Appendix: How a biased GaAs Schottky detector responds to changed conditions

1. The question

A GaAs Schottky diode carries a forward bias current of 20 µA at 300 K and absorbs a weak signal at 94 GHz. Its current responsivity β is the rise in mean current per absorbed signal power, with the mean terminal voltage held fixed (a short circuit for changes in the mean). In which direction, and by what factor, does β move under each of these changes, made one at a time?

A. The frequency is halved.
B. The series resistance is doubled.
C. The bias current is doubled.
D. The diode is cooled to 200 K at the same bias current.
E. The contact diameter is halved at the same bias current.

The power in β is the power absorbed by the whole diode, so a change in the match to the source does not enter.

2. Rectification in the junction

The junction current is taken as I = B exp(V/U), with U = nkT/q, where n is the ideality factor, k the Boltzmann constant and q the elementary charge. At the bias current I₀ the derivatives are

dI/dV = I₀/U = 1/Rj,   d²I/dV² = I₀/U².

Let the signal voltage across the junction be v cos ωt, with peak amplitude v much smaller than U. The mean of cos² ωt is 1/2, so the second-order term of the Taylor series gives a mean current

ΔI = (1/2)(d²I/dV²)(v²/2) = I₀v²/(4U²).

The junction resistance absorbs v²/(2Rj) = I₀v²/(2U). The ratio of the two is the intrinsic responsivity

β₀ = (d²I/dV²)/(2 dI/dV) = 1/(2U) = q/(2nkT).

For n = 1 at 300 K this is 19.3 A/W.

3. Series resistance and capacitance

The equivalent circuit is Rj in parallel with the junction capacitance Cj, and this pair in series with Rs. Two dimensionless numbers describe it:

x = Rs/Rj,   y = ω²Cj²RsRj.

The signal current through Rs has the squared amplitude v²(1/Rj² + ω²Cj²). Adding the loss in Rs to that in Rj gives the absorbed power

P = v²/(2Rj) + (v²Rs/2)(1/Rj² + ω²Cj²) = [v²/(2Rj)](1 + x + y).

The capacitor carries no mean current in a periodic steady state. The mean current does pass through Rs, however. If it rises by δI at fixed mean terminal voltage, the mean junction voltage drops by Rs δI, and

δI = ΔI − Rs δI/Rj,   hence δI = ΔI/(1 + x).

Dividing δI by P gives the responsivity of the complete diode:

β = β₀/D,   D = (1 + x)(1 + x + y) = (1 + x)² + y + xy.

The first factor of D is the division of the mean current, and the second is the signal power lost in Rs. The product xy = (ωCjRs)² contains neither the bias current nor, at fixed Rs and Cj, the temperature.

4. The reference diode

The model diode has an assumed ideality factor of 1.1, an assumed series resistance of 10 Ω and a circular contact of assumed diameter 4 µm. Beneath the contact lies a depleted layer of assumed thickness 80 nm, which is held fixed in all the changes. The capacitance is that of a parallel-plate capacitor, Cj = εε₀S/w, with contact area S, layer thickness w and vacuum permittivity ε₀. The static dielectric constant of GaAs is ε = 12.87 (300 K, compiled value, Rakita 2019). The values of n and Cj are also kept when the diode is cooled.

These inputs give

Rj = 1420 Ω,   Cj = 17.9 fF,
x = 0.00703,   y = 1.59,
β₀ = 17.6 A/W,   β = 6.73 A/W.

Here y exceeds 1 while x is less than 1/50. The junction resistance takes the fraction 1/(1 + x + y) of the absorbed power, which is 38.5 per cent. Most of the power therefore heats Rs, driven through it by the capacitive current.

5. Prediction by reasoning

A. Frequency halved. At a given junction voltage the capacitive current halves, and its loss in Rs falls to one quarter. Rectification in the junction is unchanged, so β rises. The gain cannot reach 4, because the loss in the junction itself remains. A tighter ceiling follows from removing y altogether: the factor stays below (1 + x + y)/(1 + x) = 2.58.

B. Series resistance doubled. The same signal current now loses twice the power in Rs, and less of the rectified current reaches the terminals. Both effects lower β. In D, x and y double and xy quadruples. Comparing the new D with twice the old one shows that β keeps more than half its value if 2x² + 2xy < 1. The reference diode meets this condition.

C. Bias current doubled. The intrinsic β₀ does not contain the current, so a judgement from the junction alone would be "no change". But Rj halves. At a given junction voltage the junction then absorbs twice the power and rectifies twice the current, while the capacitive loss in Rs stays the same. A larger share of the power is put to use. In D, the term y falls by y/2, while (1 + x)² grows by 2x + 3x². The fall is the larger of the two here, so β rises. The factor is below 2, since no term of D falls by more than half.

D. Cooling at fixed current. Two effects work together. The exponential becomes steeper, which raises β₀ by the temperature ratio 1.5. The junction resistance also falls in proportion to T, which lowers y just as a larger bias current would. The accompanying rise of (1 + x)² is smaller than the fall of y. The gain therefore exceeds 1.5. It stays below the square of that ratio, 2.25, because no term of D falls by more than the temperature ratio.

E. Diameter halved. The area and Cj fall to one quarter. All of Rs is assumed to vary as the inverse area, so Rs becomes four times as large. At fixed bias current Rj stays the same. Then y, which contains Cj²Rs, falls to y/4, and x rises to 4x. The capacitance enters squared and outweighs the resistance, so β rises. The value of y is the same as in case A but x is larger, so the gain must be smaller than in A.

6. Calculation

Each line inserts the changed x, y and β₀ into β = β₀/[(1 + x)(1 + x + y)]. The last entry is the ratio to the reference responsivity.

Reference: x = 0.00703, y = 1.59, β = 6.73 A/W, ratio 1.

A. 47 GHz: x = 0.00703, y = 0.397, β = 12.4 A/W, ratio 1.85.

B. 20 Ω: x = 0.0141, y = 3.18, β = 4.14 A/W, ratio 0.615.

C. 40 µA: x = 0.0141, y = 0.795, β = 9.59 A/W, ratio 1.43.

D. 200 K: x = 0.0105, y = 1.06, β = 12.6 A/W, ratio 1.87.

E. Half the diameter: x = 0.0281, y = 0.397, β = 12.0 A/W, ratio 1.78.

All five signs and all the stated bounds agree with the reasoning. Case E has a further reading: the pair 4x and y/4 is also what a fourfold bias current would produce at the original diameter. Under the scaling assumed for Rs and Cj, the current responsivity depends on bias and area through the current density alone.

7. Small changes

For a small relative change, β varies as a power of the changed quantity. Differentiating ln β gives the local exponents:

Frequency: −2y/(1 + x + y) = −1.22.
Series resistance: −[2x(1 + x) + y + 2xy]/D = −0.622.
Bias current: p = [y − 2x(1 + x)]/D = 0.602.
Temperature at fixed current: −1 − p = −1.60.

A rise of 1 per cent in the bias current thus raises β by about 0.60 per cent. The temperature exponent shows the two parts of case D separately: −1 comes from β₀, and −p comes from the junction resistance.

8. Where the answer to C changes sign

The exponent p vanishes when y = 2x(1 + x). Since xy does not depend on the bias current, this condition becomes

2x²(1 + x) = (ωCjRs)².

The left side grows steadily with x, and x is proportional to the current, so there is one solution. Below it β rises with bias, and above it β falls. For the reference diode the solution is x = 0.0722, which corresponds to a bias current of 205 µA and a responsivity of 13.4 A/W. Doubling the current from 20 µA stays on the rising side. Starting from the optimum, the same doubling would lower β, because the division of the mean current and the resistive loss in Rs then grow faster than the capacitive loss shrinks.

How far can the bias current be raised before β begins to fall? The plot shows β against I₀ for the reference diode at 94 GHz and 300 K, with Rs, Cj and n held fixed. The curve climbs through the reference bias of 20 µA to its maximum at 205 µA, where it is still below β₀, and then falls.

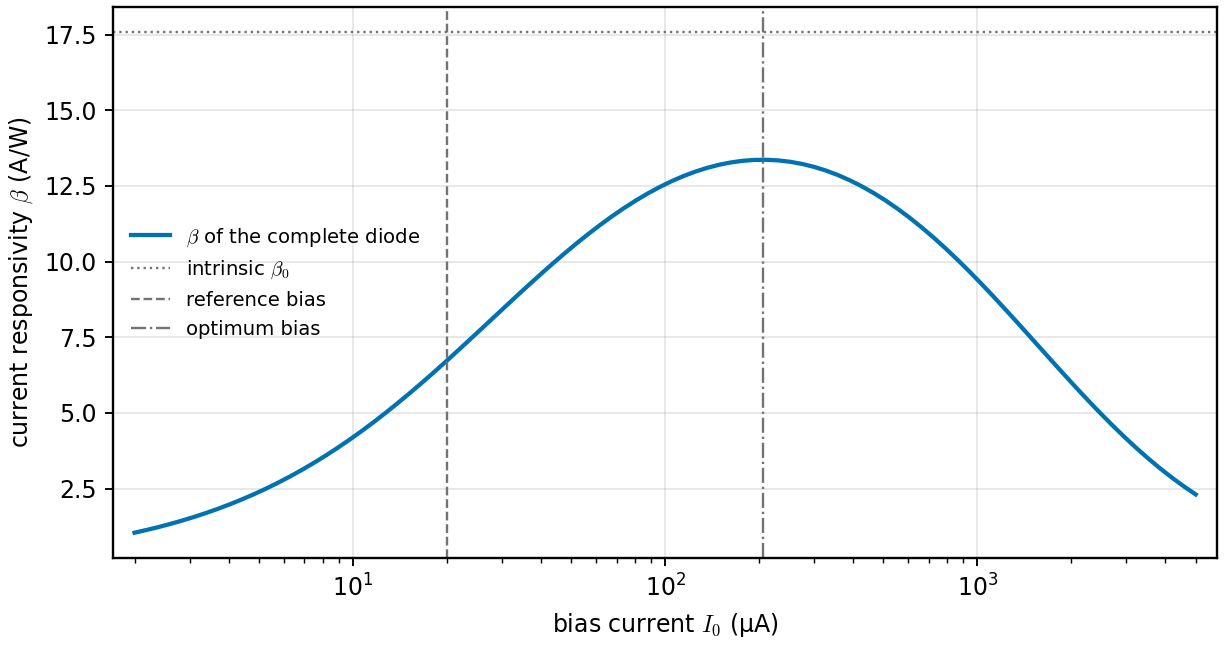

The sign also depends on the quantity being read. Suppose the bias source holds the mean current fixed and the change in mean voltage is measured. The rectified current ΔI must then be cancelled by a drop RjΔI in the mean junction voltage. The magnitude of this voltage per absorbed power is

β₀Rj/(1 + x + y) = 1/[2I₀(1 + x + y)].

In the product I₀(1 + x + y), the part I₀y is independent of the current, and the parts I₀ and I₀x grow with it. The voltage responsivity therefore falls with every increase in bias. Doubling the current takes it from 9630 V/W to 6910 V/W, a ratio of 0.718, while the current responsivity rises by the factor 1.43. The larger bias rectifies more current per absorbed watt, but that current acts on a smaller junction resistance.